Isotropic spin-orbit coupling in the quasi-cubic valence band edge of wurtzite

STATEMENT

Conventions. Electron energy is counted upward and the c axis is z. The crystal-field splitting Δc is positive when the p_x, p_y states lie above p_z without spin-orbit coupling. The spin-orbit splitting Δs is positive when, at Δc = 0 and with isotropic coupling, the j = 3/2 quartet lies above the j = 1/2 doublet. The distances δ₋ and δ₊ are measured downward from Γ9 to the upper and the lower Γ7 level.

Quasi-cubic result:

δ∓ = ½ [Δs + Δc ∓ R₀], R₀ = √((Δs + Δc)² − (8/3) Δs Δc)

The assumption examined here is that spin-orbit coupling has the same strength along c and across it. Let the strength along c be Δs ≠ 0 and the strength across c be Δs(1 + η). Then, to first order in η,

δ∓ ≈ ½ [Δs + Δc ∓ R₀] ∓ 4 Δs² η / (9 R₀)

For η > 0 the two Γ7 levels move apart by equal and opposite amounts relative to Γ9. The sum δ₋ + δ₊ = Δs + Δc does not change.

Premises: the zone centre, and three p-like orbital states, with spin, that are not coupled to other bands.

PROOF

1. Where the assumption enters. Spin-orbit coupling has the form h·σ, where σ holds the Pauli matrices and h is an orbital axial vector, odd under time reversal. In the real states X, Y, Z the components of h are therefore imaginary antisymmetric matrices. The angular momentum matrices Lx, Ly, Lz (in units of ħ, with L = 1) span all such matrices, so

h_i = Σ_j t_ij L_j

with a real tensor t. The sixfold symmetry about c and the mirror planes containing c reduce t to two constants: t_zz = Δs/3 and t_xx = t_yy = Δs(1 + η)/3. Cubic symmetry would make t a multiple of the unit tensor, hence η = 0. The quasi-cubic model adopts this equality although the wurtzite point group does not require it.

2. The levels. The Hamiltonian is

H = Δc Lz² + (Δs/3) Lz σz + (Δs/3)(1 + η)(Lx σx + Ly σy)

The last term conserves the total projection m_j. The states |+1,↑⟩ and |−1,↓⟩ have no partner with the same m_j, so they form Γ9 at energy Δc + Δs/3. The states |+1,↓⟩ and |0,↑⟩ share m_j = 1/2 and give the block

[ Δc − Δs/3      √2 Δs(1 + η)/3 ]
[ √2 Δs(1 + η)/3      0 ]

The block with m_j = −1/2 has the same eigenvalues by time reversal. Subtracting these eigenvalues from the Γ9 energy gives

δ∓ = ½ [Δs + Δc ∓ R], R = √((Δc − Δs/3)² + (8/9) Δs²(1 + η)²)

At η = 0 the radicand expands to Δc² − (2/3) Δs Δc + Δs², which equals R₀². This is the quasi-cubic result.

3. The correction. Differentiation gives dR/dη = 8Δs²/(9R₀) at η = 0. Half of this, times η, is the stated shift. The next term in δ∓ is ∓ 2Δs²(Δc − Δs/3)² η² / (9R₀³).

4. The order of the levels. Multiplying the two distances gives

δ₋δ₊ = (2/3) Δs Δc − (2/9) Δs² η(2 + η)

A negative product means that one Γ7 level lies above Γ9. At η = 0 this requires Δs and Δc of opposite sign. With η > 0 it also occurs for positive splittings, if Δc < Δs η(2 + η)/3.

SIZE IN A MODEL WURTZITE SEMICONDUCTOR

Take a model semiconductor with the wurtzite structure of CdS and assumed parameters Δc = 30 meV, Δs = 60 meV and η = 0.1. The numbers below belong to this model.

Upper Γ7 level:
quasi-cubic δ₋ = 16.3 meV
with first correction = 13.5 meV
from the full square root = 13.5 meV

Lower Γ7 level:
quasi-cubic δ₊ = 73.7 meV
with first correction = 76.5 meV
from the full square root = 76.5 meV

The first correction is 2.79 meV in magnitude. That is 17.1 % of the quasi-cubic δ₋ and 3.78 % of δ₊. The second-order term is 0.00422 meV.

Γ9 stays on top, since Δc exceeds the crossing value Δs η(2 + η)/3 = 4.20 meV.

Step 4, the order of the levels, is illustrated by plotting δ₋ against Δc at fixed Δs = 60 meV, for η = 0 and for η = 0.1. Where a curve lies below zero, the upper Γ7 level is above Γ9. The anisotropy lowers δ₋ over the whole range shown and moves the crossing from Δc = 0 to Δc = 4.20 meV.

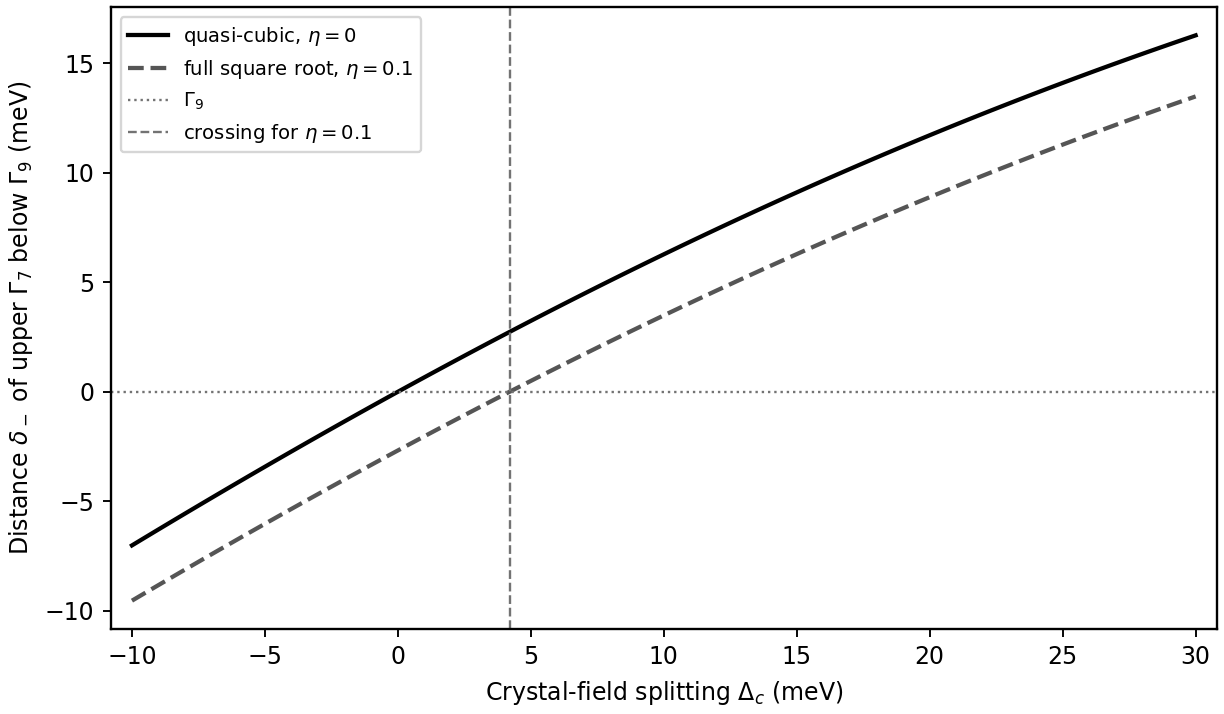

The assumption also affects splittings extracted from level distances. If the full distances of this model are inserted into the quasi-cubic formula and the solution with Δs > Δc is taken, the apparent values are Δc = 23.2 meV and Δs = 66.8 meV. Their sum is correct, but the anisotropy has been booked as a smaller crystal field and a larger spin-orbit splitting.